\section*{Periodic trap occupancy under gate switching}

An electron trap in the gate oxide of an n-channel SiC MOSFET is either empty or filled; $f(t)$ is the probability that it is filled. In each period $T$ the gate is high for a time $DT$ and then low for $(1-D)T$, with $0<D<1$. The model has three premises: an empty trap captures at a constant rate $c>0$ in the high phase, a filled trap emits at a constant rate $e>0$ in the low phase, and no other transitions occur. Hence
\begin{equation}
\dot f = c(1-f)\ \text{(high)},\qquad \dot f=-e f\ \text{(low)}.
\label{rates}
\end{equation}

The device switches at 20 kHz with duty $D=0.1$, so $T=50.0$ $\mu$s. The assumed rates are $c=100000$ s$^{-1}$ and $e=20000$ s$^{-1}$. The threshold shift is modelled as $V_1 f$, with an assumed $V_1=0.3$ V for full occupancy.

\textbf{Question.} Once the occupancy repeats from cycle to cycle, what is the cycle average of the threshold shift?

\subsection*{A wrong attempt: its answer is false}

Let $f_L$ be the occupancy at the end of the low phase and $f_H$ that at the end of the high phase. Define $a=cDT$ and $b=e(1-D)T$. Solving \eqref{rates} across each phase gives
\begin{equation}
f_H=1-(1-f_L)e^{-a},\qquad f_L=f_He^{-b}.
\label{map}
\end{equation}

\emph{Stop and predict: what follows when $f_L$ is eliminated?}

Substitution gives $f_H(1-e^{-a-b})=1-e^{-a}$, and therefore
\begin{equation}
f_H=\frac{1-e^{-cDT}}{1-e^{-cDT-e(1-D)T}}.
\label{peak}
\end{equation}
This is the periodic occupancy, so the attempt takes it as the average:
\begin{equation}
\bar f=f_H\qquad\text{(wrong)}.
\label{slip}
\end{equation}
The reported average shift is $V_1f_H=157$ mV, which is wrong.

\subsection*{The symptom}

\emph{Stop and predict: at which instant of the cycle is $f$ largest?}

By \eqref{peak}, $0<f_H<1$, and by \eqref{map}, $0<f_L<f_H$. The rates \eqref{rates} then make $f$ rise throughout the high phase and fall throughout the low phase. Its maximum is $f_H$, at the end of the high phase. The average of a continuous function that is not constant lies below its maximum, so $\bar f=f_H$ is impossible.

\subsection*{The faulty line}

The fault is \eqref{slip}. Equations \eqref{map} and \eqref{peak} are correct, but they give the occupancy at one instant. ``Periodic'' means that $f(t+T)=f(t)$; it does not mean that $f$ is constant within the period.

\subsection*{The mended derivation}

The average requires the area under $f$ over both phases.

\emph{Stop and predict: can \eqref{rates} supply these areas without integrating exponentials?}

It can. Let $\Delta=f_H-f_L$ and start the clock at the beginning of the high phase. Integrating each rate equation over its own phase gives
\begin{equation}
\Delta=c\int_0^{DT}(1-f)\,dt,\qquad
\Delta=e\int_{DT}^{T}f\,dt.
\end{equation}
The two areas under $f$ are therefore $DT-\Delta/c$ and $\Delta/e$. Adding them and dividing by $T$ yields
\begin{equation}
\bar f=D+\frac{\Delta}{T}\left(\frac1e-\frac1c\right),
\label{mean}
\end{equation}
where \eqref{map} and \eqref{peak} give
\begin{equation}
\Delta=f_H(1-e^{-b})=\frac{(1-e^{-a})(1-e^{-b})}{1-e^{-a-b}}.
\label{swing}
\end{equation}

\emph{Stop and predict: what happens to $f_H$ and $\bar f$ when the switching becomes very fast, and when it becomes very slow?}

For $T\to0$ at fixed $c$, $e$ and $D$, expanding the exponentials in \eqref{peak} to first order gives
\begin{equation}
f_H\to\frac{cD}{cD+e(1-D)}.
\label{fast}
\end{equation}
In the same limit $\Delta\to0$. Since $f$ stays between $f_L$ and $f_H$, its average $\bar f$ tends to the same value. The fast limit therefore cannot reveal the slip.

For $T\to\infty$, \eqref{peak} gives $f_H\to1$. Equation \eqref{swing} gives $\Delta\to1$, so $\Delta/T\to0$ and \eqref{mean} gives $\bar f\to D$. The slow limit separates the two quantities.

The switching frequency $1/T$ is varied in the figure, which shows $f_H$ and $\bar f$ at fixed $D=0.1$, $c=100000$ s$^{-1}$ and $e=20000$ s$^{-1}$. Towards fast switching the two curves merge at the common limit \eqref{fast}; towards slow switching they separate, $f_H$ rising to 1 and $\bar f$ falling to $D$. At the stated 20 kHz the gap between them is still wide, although $\bar f$ is already close to its fast limit.

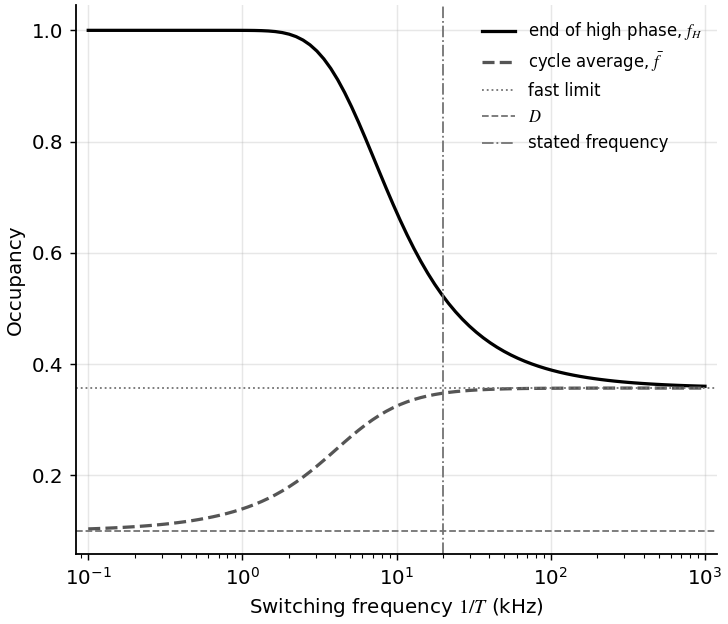

\subsection*{The size of the error}

With the stated switching conditions and assumed rates, $a=0.500$ and $b=0.900$. The model gives:

\begin{center}
\begin{tabular}{lcc}
Quantity & Occupancy & Threshold shift (mV)\\
\hline
End of low phase, $f_L$ & 0.212 & 63.7\\
End of high phase, $f_H$ & 0.522 & 157\\
Cycle average, $\bar f$ & 0.348 & 104\\
Fast limit \eqref{fast} & 0.357 & 107
\end{tabular}
\end{center}

The correct average shift is 104 mV. The wrong attempt overstates it by 52.3 mV, which is 50.1\% of the correct value. The percentage does not depend on $V_1$, because both shifts are proportional to it; it does depend on the assumed rates $c$ and $e$.